\section*{Charge and screening length of silica colloids from the high-frequency shear modulus}

The high-frequency shear modulus $G_\infty$ and the pressure $P$ of a fluid with pair forces are two different integrals of the same potential over the same pair distribution. Once that distribution is known, they give two equations for the parameters of the potential. On this page we derive the Zwanzig--Mountain formulas for the moduli, solve them for the charge and screening length of silica spheres in the Yukawa one-component model, and carry the errors of the data through to the result.

\subsection*{Model and conventions}

We consider $N$ classical particles of mass $m$ in a periodic cell of volume $V$, with number density $n=N/V$, temperature $T$ and $\beta=1/k_BT$. The Hamiltonian is
\begin{equation}
H=\sum_i\frac{\mathbf p_i^2}{2m}+\sum_{i<j}\phi(r_{ij}).
\end{equation}
Angle brackets denote canonical averages in the thermodynamic limit. The state is a homogeneous, isotropic fluid with no static shear rigidity. The potential is twice differentiable for $r>0$, and the integrals below are taken to converge. With the pair distribution $g(r)$ normalised to 1 at large distance, a sum over pairs has the average
\begin{equation}\label{eq:pairs}
\frac1V\Big\langle\sum_{i<j}f(r_{ij})\Big\rangle=2\pi n^2\int_0^\infty g(r)\,f(r)\,r^2\,dr .
\end{equation}

For spheres of radius $b$ with an effective charge of magnitude $Ze$, the Yukawa model sets, in SI units,
\begin{equation}\label{eq:yukawa}
\phi(r)=A\,\frac{e^{-\kappa r}}{r},\qquad
A=k_BT\,\lambda_B Z^2\,\frac{e^{2\kappa b}}{(1+\kappa b)^2},\qquad
\lambda_B=\frac{e^2}{4\pi\varepsilon_0\varepsilon_r k_BT}.
\end{equation}
Here $\kappa^{-1}$ is the screening length, $\lambda_B$ the Bjerrum length and $\varepsilon_r$ the relative permittivity of the solvent. In this model the solvent and the small ions act through $A$ and $\kappa$. They add no stress of their own and transmit no hydrodynamic forces, and both parameters are held fixed during a strain. The pressure tensor is counted positive in compression.

\subsection*{The shear modulus}

We represent a sudden shear strain $\gamma$ by an affine map that leaves the particles no time to rearrange: $x_i\to x_i+\gamma y_i$ and $p_{yi}\to p_{yi}-\gamma p_{xi}$. The change of the momenta makes the map canonical. A pair with separation $(x,y,z)$ then has the squared distance $r^2+2\gamma xy+\gamma^2y^2$. Differentiating the strained Hamiltonian $H(\gamma)$ at $\gamma=0$ gives
\begin{equation}\label{eq:first}
\frac{dH}{d\gamma}=-\sum_i\frac{p_{xi}p_{yi}}{m}+\sum_{i<j}\frac{xy}{r}\,\phi'=-VP_{xy},
\end{equation}
which defines the shear component $P_{xy}$ of the microscopic pressure tensor, and
\begin{equation}\label{eq:second}
\frac{d^2H}{d\gamma^2}=\sum_i\frac{p_{xi}^2}{m}+\sum_{i<j}\left[\frac{x^2y^2}{r^2}\,\phi''+\left(\frac{y^2}{r}-\frac{x^2y^2}{r^3}\right)\phi'\right].
\end{equation}
The modulus $G_\infty$ is the shear stress $-P_{xy}$ produced per unit strain, averaged over the ensemble that existed before the strain. Hence $G_\infty=\langle d^2H/d\gamma^2\rangle/V$.

By equipartition the kinetic term contributes $nk_BT$. In an isotropic fluid the averages over directions are $\overline{y^2}=r^2/3$ and $\overline{x^2y^2}=r^4/15$, so the square bracket in Eq.~\eqref{eq:second} averages to $(r^2\phi''+4r\phi')/15$. Equation~\eqref{eq:pairs} now gives the Zwanzig--Mountain formula
\begin{equation}\label{eq:ZM}
G_\infty=nk_BT+\frac{2\pi}{15}\,n^2\int_0^\infty g(r)\,\frac{d}{dr}\!\left[r^4\phi'(r)\right]dr .
\end{equation}

The same modulus measures the equilibrium fluctuations of the stress. The map preserves phase-space volume, so the free energy $F(\gamma)$ of the sheared cell follows from integrating $e^{-\beta H(\gamma)}$ over the unstrained phase space. Two derivatives, with Eq.~\eqref{eq:first} and $\langle P_{xy}\rangle=0$, give
\begin{equation}
\frac1V\frac{d^2F}{d\gamma^2}=G_\infty-\beta V\langle P_{xy}^2\rangle .
\end{equation}
The left side is the static shear modulus, which vanishes by our premise of a fluid. Therefore
\begin{equation}\label{eq:fluct}
G_\infty=\frac{V\langle P_{xy}^2\rangle}{k_BT}.
\end{equation}
For Newtonian dynamics the Green--Kubo relation gives the shear viscosity as the integral of $\beta V\langle P_{xy}(t)P_{xy}(0)\rangle$ over positive times. Equation~\eqref{eq:fluct} identifies $G_\infty$ as the initial value of this integrand.

\subsection*{The bulk modulus and the Cauchy relation}

A sudden dilation is the canonical map $\mathbf r_i\to\lambda\mathbf r_i$, $\mathbf p_i\to\mathbf p_i/\lambda$, under which the volume becomes $\lambda^3V$. The virial expression for the pressure immediately afterwards is
\begin{equation}
P(\lambda)=\frac{nk_BT}{\lambda^5}-\frac{1}{3\lambda^3V}\Big\langle\sum_{i<j}\lambda r_{ij}\,\phi'(\lambda r_{ij})\Big\rangle .
\end{equation}
The high-frequency bulk modulus is $K_\infty=-\tfrac13\,dP/d\lambda$ at $\lambda=1$. With the two integrals
\begin{equation}\label{eq:I}
I_1=2\pi n^2\int_0^\infty g\,r^3\phi'\,dr,\qquad
I_2=2\pi n^2\int_0^\infty g\,r^4\phi''\,dr,
\end{equation}
the pressure and the moduli read
\begin{equation}\label{eq:three}
P=nk_BT-\frac{I_1}{3},\qquad
G_\infty=nk_BT+\frac{I_2+4I_1}{15},\qquad
K_\infty=\frac53nk_BT+\frac{I_2-2I_1}{9}.
\end{equation}
Eliminating $I_1$ and $I_2$ gives the generalised Cauchy relation
\begin{equation}\label{eq:cauchy}
K_\infty=\frac53\,G_\infty+2\,(P-nk_BT).
\end{equation}
Neither $g$ nor $\phi$ appears in it. A value of $K_\infty$ can therefore test the premises, but it supplies no third equation for the potential once $G_\infty$ and $P$ are known.

\subsection*{The forward problem}

The Yukawa potential obeys $r\phi'=-(1+\kappa r)\phi$ and $r^2\phi''=(\kappa^2r^2+2\kappa r+2)\phi$. Both integrals in Eq.~\eqref{eq:I} thus reduce to a Laplace transform of $rg(r)$ and its derivatives. We introduce a structural length $\sigma$ and the dimensionless quantities
\begin{equation}\label{eq:scaled}
\xi=\frac r\sigma,\qquad s=\kappa\sigma,\qquad \eta=\frac{\pi n\sigma^3}{6},\qquad J=\frac{A}{\sigma k_BT},\qquad
L(s)=\int_0^\infty \xi\,g\,e^{-s\xi}\,d\xi .
\end{equation}
Primes on $L$ denote derivatives with respect to $s$. A factor $\kappa r$ under the integral turns $L$ into $-sL'$, a factor $\kappa^2r^2$ turns it into $s^2L''$, and the common prefactor is $2\pi n^2A\sigma^2=12\eta J\,nk_BT$. The excess parts $P_{\rm ex}=P-nk_BT$ and $G_{\rm ex}=G_\infty-nk_BT$ become
\begin{equation}\label{eq:Pex}
\frac{P_{\rm ex}}{nk_BT}=4\eta J f_P,\qquad f_P=L-sL',
\end{equation}
\begin{equation}\label{eq:Gex}
\frac{G_{\rm ex}}{nk_BT}=\frac45\,\eta J f_G,\qquad f_G=s^2L''+2sL'-2L .
\end{equation}
For uncorrelated particles, $g=1$ and $L=1/s^2$. Then $f_P=3/s^2$, which gives $P_{\rm ex}=2\pi n^2A/\kappa^2$, while $f_G=0$. The excess shear modulus thus comes entirely from the deviation of $g$ from 1, and the inversion needs information on the structure.

As our structural premise we take $g$ to be the Percus--Yevick pair distribution of hard spheres with diameter $\sigma$ and packing fraction $\eta$. These spheres serve to parametrise $g$; the forces in the stress remain those of Eq.~\eqref{eq:yukawa}. Wertheim's solution of the Percus--Yevick equation gives
\begin{equation}\label{eq:PY}
L(s)=\frac{s\,\ell(s)}{12\eta\,\ell(s)+Q(s)\,e^{s}},\qquad \ell(s)=\left(1+\frac\eta2\right)s+1+2\eta,
\end{equation}
with
\begin{equation}
Q(s)=(1-\eta)^2s^3+6\eta(1-\eta)s^2+18\eta^2s-12\eta(1+2\eta).
\end{equation}
Equations~\eqref{eq:Pex} and \eqref{eq:Gex} now give $P$ and $G_\infty$ in closed form for any $A$, $\kappa$ and $\eta$.

\subsection*{The data}

The following values were made for this exercise and are rounded as data are. They stand for a suspension of silica spheres of radius $b=30$ nm at $n=100\ \mu\mathrm{m}^{-3}$ and $T=298$ K, and we treat these three conditions as free of error. For the solvent we assume $\varepsilon_r=80$, which gives $\lambda_B=0.701$ nm.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Value & Standard error \\
\hline
Shear modulus $G_\infty$ (Pa) & 6.1 & 0.2 \\
Pressure of the particles $P$ (Pa) & 11.5 & 0.2 \\
Packing fraction $\eta$ fitted to the structure factor & 0.42 & 0.01 \\
\hline
\end{tabular}
\end{center}

The three errors are independent. The modulus and the pressure are read as the quantities of Eq.~\eqref{eq:three}, kinetic terms included. The problem is to find $\kappa$ and $Z$, their standard errors and their correlation.

\subsection*{Inversion}

\textbf{Step 1: remove the kinetic terms.} With $nk_BT=0.411$ Pa, the excess parts are $G_{\rm ex}=5.69$ Pa and $P_{\rm ex}=11.09$ Pa. The packing fraction gives $\sigma=(6\eta/\pi n)^{1/3}=200$ nm. This exceeds the particle diameter $2b$. Since the adopted $g$ vanishes for $r<\sigma$, touching or overlapping particles do not contribute to the integrals.

\textbf{Step 2: eliminate the amplitude.} Both excess parts are proportional to $J$, so at known $\eta$ their ratio is an equation for $s$ alone:
\begin{equation}\label{eq:ratio}
\frac{G_{\rm ex}}{P_{\rm ex}}=\rho(s,\eta),\qquad \rho=\frac{f_G}{5f_P}.
\end{equation}
At the given packing fraction Eq.~\eqref{eq:PY} yields these values:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$s$ & 2 & 3 & 4 & 5 & 6 & 8 \\
$\rho$ & 0.125 & 0.259 & 0.422 & 0.601 & 0.791 & 1.18 \\
\hline
\end{tabular}
\end{center}

We search the interval $2\le s\le8$, on which $\rho$ increases monotonically, so that it contains at most one root. The data give $G_{\rm ex}/P_{\rm ex}=0.513$, which lies between the entries for $s=4$ and $s=5$. Solving Eq.~\eqref{eq:ratio} numerically gives $s=4.52$, and hence $\kappa^{-1}=\sigma/s=44.3$ nm.

The screening parameter $s$ runs over the search interval in the figure, which shows $\rho$ at the fitted packing fraction $\eta=0.42$ and, for comparison, at $\eta=0.32$ and $0.52$. The curve for the fitted value crosses the ratio of the data, 0.513, once, at $s=4.52$. The other two cross it nearby, so the root depends only weakly on the packing fraction.

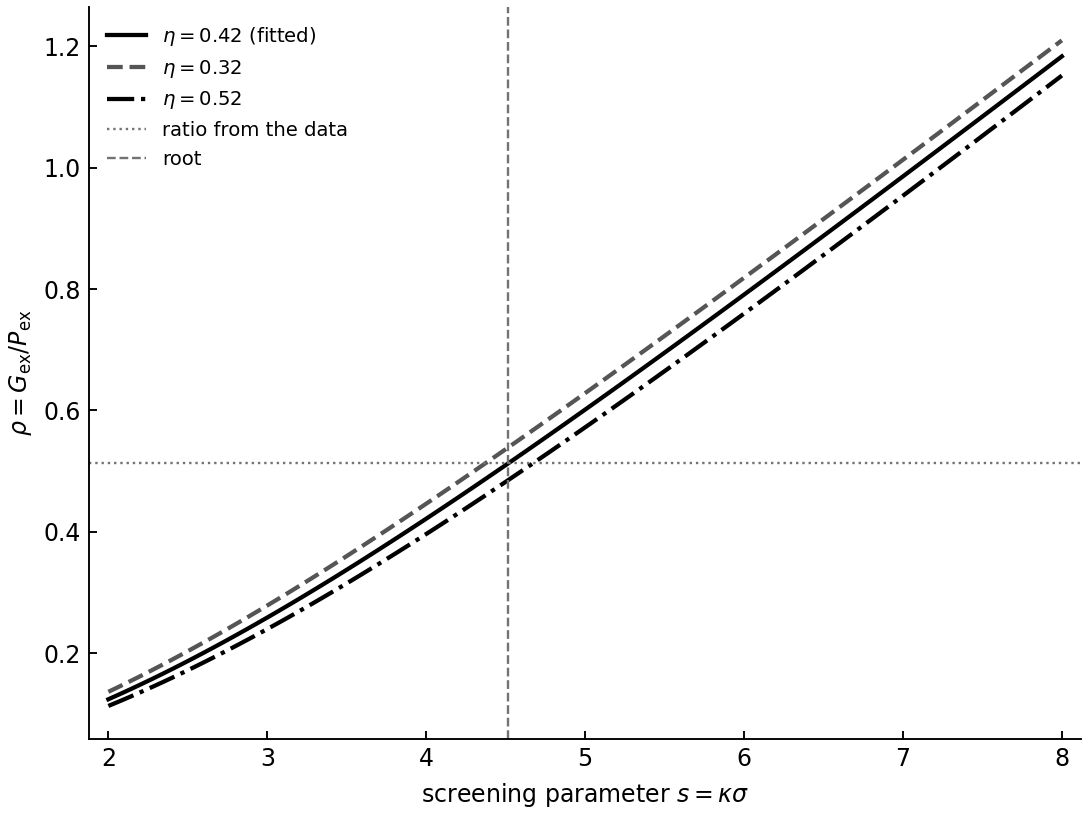

\textbf{Step 3: recover the amplitude and the charge.} At the root, $f_P=0.0341$ and $f_G=0.0874$. Equation~\eqref{eq:Pex} then gives $J=471$, so that the pair energy at distance $\sigma$ is $Je^{-s}=5.14$ in units of $k_BT$. With $A=J\sigma k_BT$ and $\kappa b=0.677$, Eq.~\eqref{eq:yukawa} gives
\begin{equation}\label{eq:Z}
Z=\sqrt{\frac{J\sigma}{\lambda_B}}\;(1+\kappa b)\,e^{-\kappa b}=312.
\end{equation}
The values of $\kappa$ and $A$ were obtained without $\varepsilon_r$ or $b$. The charge depends on both, and it scales with the assumed permittivity as $\sqrt{\varepsilon_r}$.

\subsection*{How the errors carry through}

We work to first order in the errors and describe changes of the data by
\begin{equation}
x_G=\frac{\delta G_\infty}{G_{\rm ex}},\qquad x_P=\frac{\delta P}{P_{\rm ex}},\qquad x_\eta=\frac{\delta\eta}{\eta}.
\end{equation}
The excess parts stand in the denominators because subtracting $nk_BT$ leaves the absolute errors unchanged. The standard deviations of these three variables are $e_G=3.5\,\%$, $e_P=1.8\,\%$ and $e_\eta=2.4\,\%$.

The response of the forward problem is contained in four logarithmic derivatives. Those with respect to $s$ follow from the definitions of $f_P$ and $f_G$:
\begin{equation}\label{eq:slopes}
a_P=\frac{\partial\ln f_P}{\partial\ln s}=-\frac{s^2L''}{f_P},\qquad
a_G=\frac{\partial\ln f_G}{\partial\ln s}=\frac{s^2\,(sL'''+4L'')}{f_G}.
\end{equation}
The other two, $c_P=\partial\ln f_P/\partial\ln\eta$ and $c_G=\partial\ln f_G/\partial\ln\eta$, are taken at fixed $s$ from Eq.~\eqref{eq:PY}. At the solution, $a_P=-4.57$, $a_G=-2.98$, $c_P=0.476$ and $c_G=0.255$. The logarithmic differentials of Eqs.~\eqref{eq:Pex} and \eqref{eq:Gex} are
\begin{equation}\label{eq:linear}
\begin{aligned}
x_P&=\delta\ln J+a_P\,\delta\ln s+(1+c_P)\,x_\eta,\\
x_G&=\delta\ln J+a_G\,\delta\ln s+(1+c_G)\,x_\eta .
\end{aligned}
\end{equation}
This system can be solved when $\Delta=a_G-a_P$ is not zero. The quantity $\Delta$ is the logarithmic slope of $\rho$ with respect to $s$, and here it equals 1.59. Subtracting the two equations gives
\begin{equation}\label{eq:ds}
\delta\ln s=\frac{x_G-x_P-(c_G-c_P)\,x_\eta}{\Delta}.
\end{equation}
At fixed density $\delta\ln\sigma=x_\eta/3$. From $\kappa=s/\sigma$, $A=J\sigma k_BT$ and the first line of Eq.~\eqref{eq:linear} we obtain
\begin{equation}\label{eq:dkA}
\delta\ln\kappa=\delta\ln s-\frac{x_\eta}{3},\qquad
\delta\ln A=x_P-\left(\frac23+c_P\right)x_\eta-a_P\,\delta\ln s .
\end{equation}
The differential of Eq.~\eqref{eq:Z} is
\begin{equation}\label{eq:dZ}
\delta\ln Z=\frac12\,\delta\ln A-h(\kappa b)\,\delta\ln\kappa,\qquad h(u)=\frac{u^2}{1+u}.
\end{equation}

Each inferred parameter $X$ thus changes by $\delta\ln X=\sum_jS_{Xj}\,x_j$, where $j$ runs over $G$, $P$ and $\eta$, and the sensitivities $S_{Xj}$ are read from Eqs.~\eqref{eq:ds}--\eqref{eq:dZ}. For independent data the covariance of $\ln X$ and $\ln Y$, and the relative standard error of $X$, are
\begin{equation}\label{eq:cov}
C_{XY}=\sum_jS_{Xj}\,S_{Yj}\,e_j^2,\qquad e_X=\sqrt{C_{XX}} .
\end{equation}

\begin{center}
\begin{tabular}{ccccc}
\hline
$X$ & $S_{XG}$ & $S_{XP}$ & $S_{X\eta}$ & $e_X$ (\%) \\
\hline
$\kappa$ & $0.63$ & $-0.63$ & $-0.19$ & 2.5 \\
$A$ & $2.88$ & $-1.88$ & $-0.51$ & 10.7 \\
$Z$ & $1.27$ & $-0.77$ & $-0.20$ & 4.7 \\
\hline
\end{tabular}
\end{center}

The parameters of the model are therefore
\begin{equation}
\kappa^{-1}=(44.3\pm1.1)\ \mathrm{nm},\qquad Z=312\pm15.
\end{equation}

The signs in the first column follow from Eq.~\eqref{eq:slopes}. Since $g\ge0$, both $L''$ and $f_P$ are positive, so $a_P$ is negative. A larger modulus raises the ratio in Eq.~\eqref{eq:ratio} and with it $s$. This lowers $f_P$, and the amplitude has to rise to reproduce the same pressure. The first two columns add up to 0 for $\kappa$, to 1 for $A$ and to $1/2$ for $Z$. A common calibration factor on both excess parts therefore leaves the screening length unchanged and multiplies the charge by the square root of that factor.

The modulus supplies 77\,\% of the variance of $\ln\kappa$ and 90\,\% of that of $\ln Z$. Halving its error would bring $e_Z$ down to 2.7\,\%, whereas removing the errors of both $P$ and $\eta$ would leave 4.5\,\%. Of these two improvements, the better modulus gains more.

To test the linearisation we repeat the full inversion with $G_\infty$ raised and lowered by one standard error. The charges are 326.7 and 298.8. The linear predictions $Z(1\pm S_{ZG}e_G)$ are 326.4 and 298.6, and they agree with the full inversion to better than 1\,\%.

\subsection*{Quantities derived from the fit}

Each datum moves $\kappa$ and $Z$ in the same direction, and their correlation coefficient is $C_{\kappa Z}/(e_\kappa e_Z)=0.982$. The error of a quantity that depends on both has to include this covariance.

\textbf{Pair force.} The magnitude of the force is $A(1+\kappa r)e^{-\kappa r}/r^2$. At fixed $r$ its logarithm changes by $\delta\ln A-h(\kappa r)\,\delta\ln\kappa$, with variance $e_A^2-2hC_{\kappa A}+h^2e_\kappa^2$. This is smallest where $h$ equals $t=C_{\kappa A}/e_\kappa^2$. Solving $h(\kappa r_*)=t$ gives the distance and the relative error there:
\begin{equation}
r_*=\frac{t+\sqrt{t^2+4t}}{2\kappa},\qquad e_*=\sqrt{e_A^2-\frac{C_{\kappa A}^2}{e_\kappa^2}} .
\end{equation}
We find $r_*=222$ nm, close to the spacing $n^{-1/3}=215$ nm, and $e_*=1.8\,\%$. The data thus fix the force between neighbouring particles with a smaller relative error than they fix $\kappa$, $A$ or $Z$.

\textbf{Salt content.} We add the premise that the screening is due to monovalent counterions of density $Zn$ and a 1:1 salt of pair density $n_s$, both counted per volume of suspension. The Debye--H\"uckel relation $\kappa^2=4\pi\lambda_B(Zn+2n_s)$ then gives
\begin{equation}\label{eq:salt}
n_s=\frac{\kappa^2}{8\pi\lambda_B}-\frac{Zn}{2},\qquad
\delta n_s=\frac{\kappa^2}{4\pi\lambda_B}\,\delta\ln\kappa-\frac{Zn}{2}\,\delta\ln Z .
\end{equation}
In molar units the result is $(0.0220\pm0.0013)\ \mathrm{mol\,m^{-3}}$. It is positive, so the inferred screening is strong enough to accommodate the counterions of the inferred charge. The two terms of $\delta n_s$ partly cancel because of the positive correlation. Dropping the covariance would give the larger error $0.0027\ \mathrm{mol\,m^{-3}}$.

\textbf{Bulk modulus.} Equation~\eqref{eq:cauchy} gives $K_\infty$ directly from the data, with $\delta K_\infty=\tfrac53\,\delta G_\infty+2\,\delta P$. Adding the two independent contributions in quadrature yields $K_\infty=(32.3\pm0.5)$ Pa. This prediction rests on a classical isotropic fluid whose pair potential is unchanged by the strain. The values of $\kappa$ and $A$ rest in addition on the Yukawa form and the Percus--Yevick structure, and those of $Z$ and $n_s$ on the charge relation in Eq.~\eqref{eq:yukawa} with the assumed permittivity.